\section*{The sharp-front assumption in reaction-limited interface-state build-up}

Consider a model 4H-SiC MOSFET stressed at constant temperature $T$. Precursors at its oxide interface turn into interface states by independent, irreversible first-order reactions, with a common attempt frequency $\nu$ and barriers $E$ distributed with density $g(E)$. Starting from none at $t=0$, the density of interface states is
\begin{equation}
N(t)=\int_{-\infty}^{\infty} g(E)\,W(E,t)\,dE,\qquad
W=1-\exp\!\left(-\nu t\,e^{-E/k_BT}\right).
\end{equation}
For $g$ take the Fermi-derivative density, whose integral up to $E$ is
\begin{equation}
G(E)=\frac{N_0}{1+e^{-(E-E_m)/s}},\qquad g=\frac{dG}{dE}.
\end{equation}

\subsection*{Where the assumption enters}

Define the demarcation energy $E_d=k_BT\ln(\nu t)$. The assumption is that $W$ is a step: 1 below $E_d$ and 0 above. Then
\begin{equation}
N_{\rm step}=G(E_d)=\frac{N_0}{1+(t/\tau)^{-a}},\qquad
a=\frac{k_BT}{s},\quad \tau=\frac{e^{E_m/k_BT}}{\nu}.
\end{equation}

\subsection*{Dropping it}

Keep the true $W$ and set $u=(E-E_d)/k_BT$, so that $W=1-\exp(-e^{-u})$. Integrate by parts. The boundary terms vanish, because $G\to0$ at the lower end and $W\to0$ at the upper end:
\begin{equation}
N=\int_{-\infty}^{\infty}G(E_d+k_BT\,u)\,p(u)\,du,\qquad p(u)=e^{-u-e^{-u}}.
\end{equation}
The step is thus replaced by an average over a front of shape $p$. With $y=e^{-u}$, the weight $p\,du$ becomes $e^{-y}dy$ on $0<y<\infty$, so $p$ has unit area and
\begin{equation}
\langle u\rangle=-\int_0^\infty \ln y\;e^{-y}dy=\gamma,\qquad
\langle u^2\rangle=\gamma^2+\frac{\pi^2}{6},
\end{equation}
where $\gamma=$ 0.577 is Euler's constant. The mean is not zero, so expanding $G$ about $E_d$ leaves a first-order term:
\begin{equation}
\Delta N=\gamma k_BT\,g(E_d),\qquad
\frac{\Delta N}{N_{\rm step}}=\frac{\gamma a}{1+(t/\tau)^a}.
\end{equation}
By Taylor's theorem the remainder is at most $\frac12(k_BT)^2\langle u^2\rangle\max|g'|$. With $f=G/N_0$, $g'=(N_0/s^2)f(1-f)(1-2f)$, whose largest magnitude is $N_0/(6\sqrt3\,s^2)$. Hence
\begin{equation}
|N-N_{\rm step}-\Delta N|\le \frac{a^2N_0}{12\sqrt3}\left(\gamma^2+\frac{\pi^2}{6}\right).
\end{equation}

\subsection*{Size at 175 $^\circ$C}

Take a stress time of 1000 s and assumed model parameters $\nu=$ 10¹³ s$^{-1}$, $E_m=$ 1.5 eV, $s=$ 0.1 eV and $N_0=$ 10¹² cm$^{-2}$. Then $k_BT=$ 38.6 meV, $a=$ 0.386 and $E_d=$ 1.42 eV.

\begin{center}
\begin{tabular}{lc}
Quantity & Value (cm$^{-2}$)\\ \hline
Step result $N_{\rm step}$ & 3.16 × 10¹¹\\
First correction $\Delta N$ & 4.82 × 10¹⁰\\
Corrected sum & 3.64 × 10¹¹\\
Full integral $N$ & 3.71 × 10¹¹\\
Bound on remainder & 1.42 × 10¹⁰
\end{tabular}
\end{center}

The first correction raises the step result by 15.2 \%; the full integral lies 17.4 \% above it.

How does the error of the sharp-front assumption change with stress time? The plot shows the excess of the full integral over $N_{\rm step}$, and the first correction $\Delta N$, both relative to $N_{\rm step}$, at 175 $^\circ$C with $\nu=$ 10¹³ s$^{-1}$, $E_m=$ 1.5 eV and $s=$ 0.1 eV held fixed. The relative excess shrinks as the stress goes on; the first correction understates it at short times and overstates it at long times.

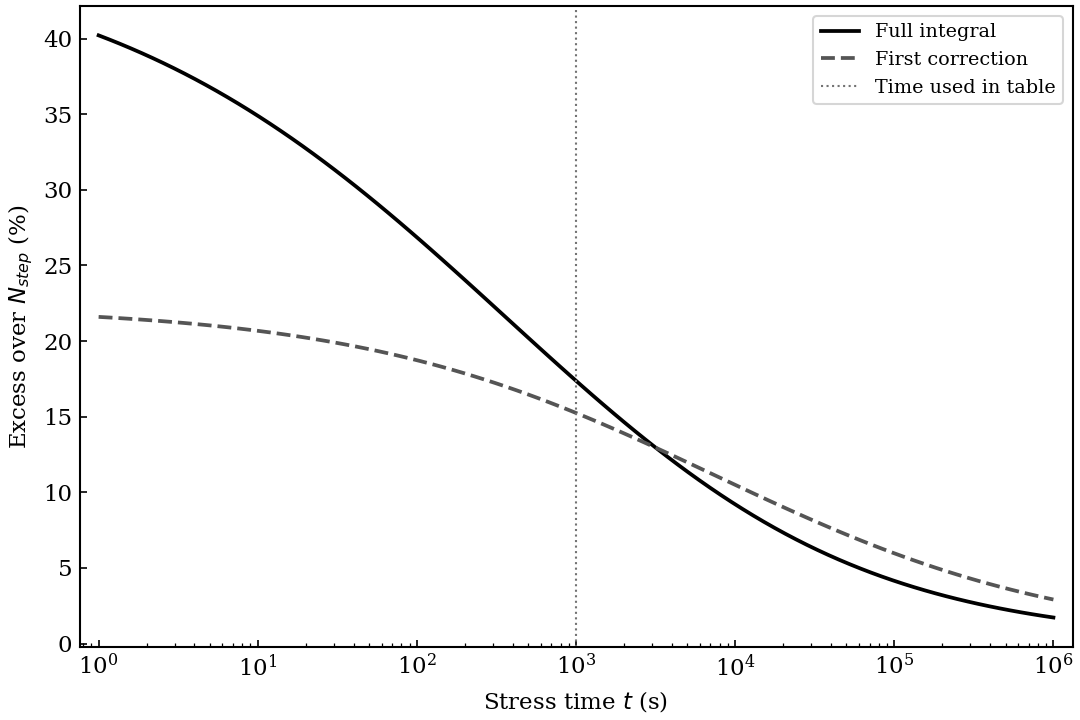

\subsection*{Consequence for an extracted barrier}

To first order, the correction moves the step from $E_d$ to $E_d+\gamma k_BT$. The step formula keeps its form, but with
\begin{equation}
\tau_{\rm fit}=e^{-\gamma}\tau .
\end{equation}
Reading the median barrier as $k_BT\ln(\nu\tau_{\rm fit})$ therefore gives $E_m-\gamma k_BT$, which is 22.3 meV too low at this temperature. To this order, adding $\gamma k_BT$ restores $E_m$.